Semi-integral plateau for metal-ion depletion

The semi-integral of the deposition current density measures how far the metal ion has been depleted at the electrode surface. When the surface concentration reaches zero, the semi-integral reaches a value fixed by the ion charge number, the bulk concentration and the diffusion coefficient. This page derives that value and applies it to a staircase sweep for bismuth deposition from Bi(III) in nitric acid.

1. Premises and conventions

The electrode is a plane at x = 0, and the bath fills x > 0. The following premises hold throughout.

(a) The bath is still, and the metal ion moves by diffusion along x alone. The supporting electrolyte removes migration from the problem.
(b) The ion is treated as one dissolved species with a constant diffusion coefficient D. No reaction in the solution makes or consumes it.
(c) Before t = 0 no current flows, and the concentration has the uniform value c.
(d) Far from the electrode the concentration stays at c.
(e) The current density j(t) belongs entirely to the reaction M(n+) + n e⁻ ⇌ M. Charging current and current from other reactions are absent or have been subtracted.
(f) The surface stays flat, and its displacement by the growing deposit is neglected.

Cathodic current density is counted as positive. The concentration is C(x,t), and its surface value is cs(t) = C(0,t). F is the Faraday constant.

The semi-integral of the current density is defined as

m(t) = (1/√π) ∫₀ᵗ j(τ) / √(t − τ) dτ.   (1)

Its SI unit is A s^(1/2) m⁻². Recent current carries more weight than old current, because the factor 1/√(t − τ) grows as τ approaches t.

2. The diffusion problem

Let u(x,t) = c − C(x,t) be the depletion. Since c is constant, premises (a) to (d) give

∂u/∂t = D ∂²u/∂x²,   u(x,0) = 0,   u → 0 as x → ∞.   (2)

Deposition consumes ions that arrive at the surface. The arriving flux is D ∂C/∂x at x = 0, and each mole of ions takes up the charge nF. Hence

j(t) = nFD (∂C/∂x) at x = 0 = −nFD (∂u/∂x) at x = 0.   (3)

Here j(t) is left as an unknown function. No relation between current and potential has been introduced.

3. From current to surface concentration

Denote the Laplace transform in time by an overbar: ū(x,s) = ∫₀^∞ e^(−st) u(x,t) dt, with s > 0. The current is assumed to have such a transform. Since u vanishes at t = 0, equation (2) becomes

s ū = D ∂²ū/∂x².

Its general solution is a sum of exp(−x√(s/D)) and exp(+x√(s/D)), each with a coefficient that may depend on s. The second term grows without bound as x increases, so the condition far from the electrode removes it:

ū(x,s) = A(s) exp(−x√(s/D)).

The slope at the surface is −A√(s/D). Equation (3) then gives

j̄(s) = nFD √(s/D) A(s) = nF√D √s A(s).

The coefficient A(s) is also the transformed depletion at the surface, so

ū(0,s) = j̄(s) / (nF√D √s).   (4)

To return to time, the function with transform 1/√s is needed. It is 1/√(πt). The substitution t = y²/s shows this:

∫₀^∞ e^(−st)/√(πt) dt = (2/√(πs)) ∫₀^∞ e^(−y²) dy = 1/√s.

By the convolution theorem, the product j̄(s) · (1/√s) is the transform of

∫₀ᵗ j(τ) / √(π(t − τ)) dτ,

which is m(t) as defined in (1). Equation (4) therefore reads u(0,t) = m(t)/(nF√D), or

cs(t) = c − m(t) / (nF√D).   (5)

At an instant when the surface concentration jumps, (5) applies to the values just before and just after the jump.

4. The plateau

Define

m_L = nFc√D.   (6)

Equation (5) can then be written as

m(t)/m_L = 1 − cs(t)/c.   (7)

Three consequences follow.

• Complete depletion, cs = 0, gives m = m_L. Conversely, m = m_L implies cs = 0.
• A concentration cannot be negative, so m cannot exceed m_L under the premises.
• While the surface concentration stays at zero, m stays at m_L. This is the plateau.

The potential programme and the deposition kinetics determine j(t), and thereby the time at which depletion is reached. They do not enter (5), so they do not alter the plateau height.

The relative shortfall of m below the plateau equals cs/c. If the surface concentration only tends to zero, m approaches m_L to the same relative degree.

5. Check with slow kinetics

Suppose that the potential is stepped at t = 0 and then held, and that deposition follows the irreversible first-order law j = nFk cs with constant k > 0. Put κ = k/√D. The transform of (5), with j̄ = nFk c̄s, is

c̄s = c/s − κ c̄s/√s,   so   c̄s = c / [√s(√s + κ)].

The corresponding function of time is

cs(t) = c f(t),   f(t) = exp(κ²t) erfc(κ√t).   (8)

To verify this, differentiate f:

f′(t) = κ² f(t) − κ/√(πt),   f(0) = 1.

Transforming both sides gives s f̄ − 1 = κ² f̄ − κ/√s. For s > κ² this yields

f̄ = (1 − κ/√s)/(s − κ²) = 1/[√s(√s + κ)],

as required.

The approach to depletion can be bounded. For z > 0, the factor y/z exceeds 1 throughout y > z, so

erfc(z) = (2/√π) ∫_z^∞ e^(−y²) dy < (2/√π) ∫_z^∞ (y/z) e^(−y²) dy = e^(−z²)/(z√π).

With z = κ√t, equations (7) and (8) give

0 < 1 − m(t)/m_L < 1/(κ√(πt)).

A smaller k makes this bound larger at a given time, but for every k > 0 the bound tends to zero as t increases. Slow kinetics delay the approach to m_L and leave its value unchanged.

6. A staircase sweep

Now let the surface concentration be constant on each tread of a staircase. Step i begins at tᵢ = (i − 1)δ, where δ is the duration of a step, and the surface concentration changes from cᵢ₋₁ to cᵢ. The initial value is c₀ = c.

The surface depletion is a sum of jumps of size cᵢ₋₁ − cᵢ. One such jump has the transform (cᵢ₋₁ − cᵢ) exp(−stᵢ)/s. Equation (4), solved for j̄, multiplies this by nF√D √s. The result is

nF√D (cᵢ₋₁ − cᵢ) exp(−stᵢ)/√s.

The factor exp(−stᵢ) delays the function 1/√(πt) by tᵢ. During step k the current density is therefore

j(t) = nF √(D/π) Σ (cᵢ₋₁ − cᵢ)/√(t − tᵢ),   i = 1 to k.   (9)

The semi-integral of (9) can be found term by term. Each term needs the integral

∫ dτ / [√(t − τ) √(τ − tᵢ)]   from τ = tᵢ to t.

Put τ = tᵢ + (t − tᵢ) sin²θ, with θ running from 0 to π/2. Then

dτ = 2(t − tᵢ) sinθ cosθ dθ,
√(t − τ) √(τ − tᵢ) = (t − tᵢ) sinθ cosθ.

The integrand becomes 2 dθ, and the integral equals π for every i. The two factors 1/√π from (1) and (9) cancel this π, which leaves

m = nF√D Σ (cᵢ₋₁ − cᵢ) = nF√D (c − c_k).   (10)

The sum telescopes, so the intermediate concentrations drop out. The current in (9) still depends on the time since each jump, whereas m depends on the present surface concentration alone. This agrees with (5).

7. Numerical illustration: Bi(III) in nitric acid

Consider a model bath with Bi(III) at c = 5 mol m⁻³ in nitric acid, which serves as the supporting electrolyte. The temperature is 298 K. The diffusion coefficient is assumed to be D = 6 × 10⁻¹⁰ m² s⁻¹. The reaction is Bi(III) + 3 e⁻ ⇌ Bi, so n = 3.

The electrode is already covered with bismuth and starts at its equilibrium potential in this bath. Each step lowers the potential by ΔE = 5 mV and lasts δ = 0.2 s. For this illustration the surface reaction is assumed to remain at equilibrium, the activity of solid bismuth is 1, the activity coefficient of Bi(III) is constant, and ohmic drop is absent. The Nernst equation then gives

c_k = c rᵏ,   r = exp(−nFΔE/(RT)) = 0.558,

where R is the gas constant and T the temperature.

Equation (6) gives the plateau:

m_L = 3Fc√D = 35.5 A s^(1/2) m⁻².

On step k, equation (10) gives m = m_L(1 − rᵏ). At the end of that step t − tᵢ = (k − i + 1)δ, and (9) becomes

j = nFc √(D/(πδ)) Σ rⁱ⁻¹(1 − r)/√(k − i + 1),   i = 1 to k.

Four steps of the sweep give the following values, with the current density taken at the end of each step.

Step 1, 5 mV below the start:
  j = 19.8 A m⁻²,   m = 15.7 A s^(1/2) m⁻²,   m/m_L = 0.4424

Step 3, 15 mV below the start:
  j = 25.4 A m⁻²,   m = 29.3 A s^(1/2) m⁻²,   m/m_L = 0.8266

Step 6, 30 mV below the start:
  j = 20.5 A m⁻²,   m = 34.4 A s^(1/2) m⁻²,   m/m_L = 0.9699

Step 12, 60 mV below the start:
  j = 13.8 A m⁻²,   m = 35.4 A s^(1/2) m⁻²,   m/m_L = 0.9991

Among these four steps the current density is largest at step 3. From step 6 to step 12 it falls by 32.5 percent, while m rises by 3.01 percent. The current passes through a maximum as m levels off.

How do the current density and its semi-integral differ as the surface is depleted? The curve shows m/m_L from (7) and the Nernst equation, and the points show j at the end of each step divided by nFc√(D/(πδ)), for steps of 5 mV lasting 0.2 s at 298 K. The semi-integral levels off at the plateau, while the current density keeps falling after its maximum.

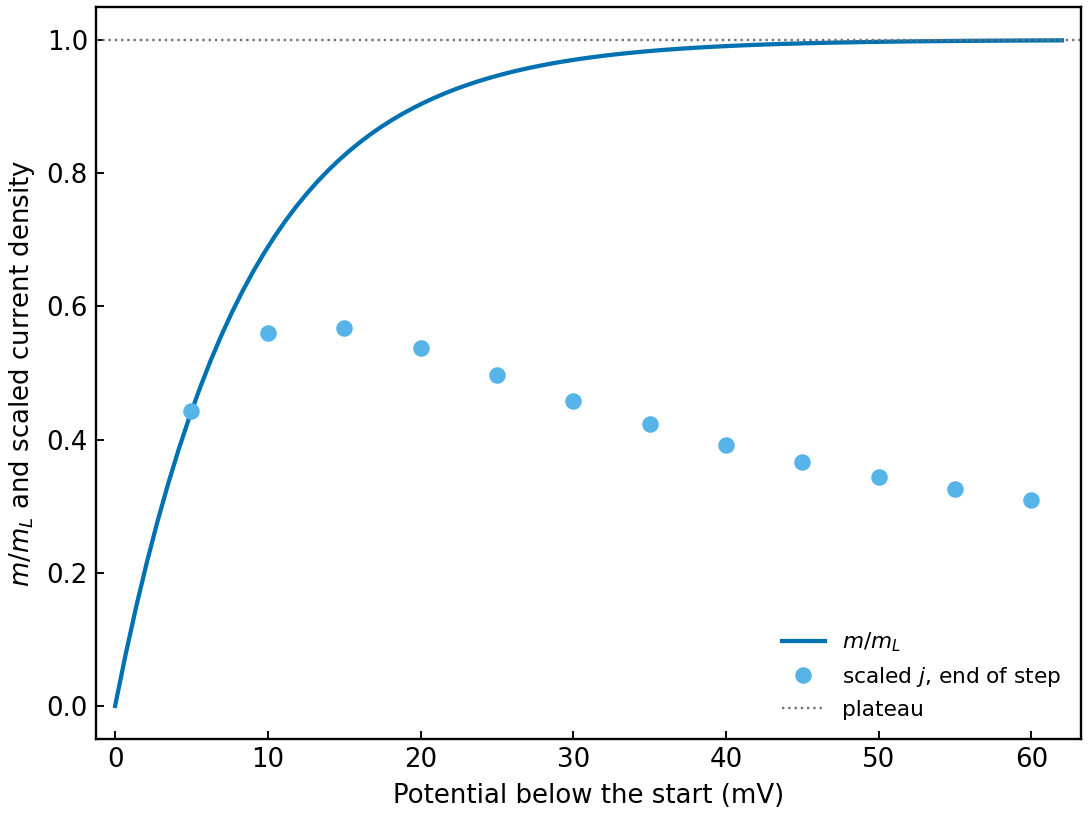

The plateau also returns the diffusion coefficient, because (6) gives D = [m_L/(nFc)]². If the value of m at step 12 is used in place of m_L, the result is D(1 − r¹²)² = 5.989 × 10⁻¹⁰ m² s⁻¹. This lies 0.18 percent below the assumed D, and the difference comes from the Bi(III) still present at the surface.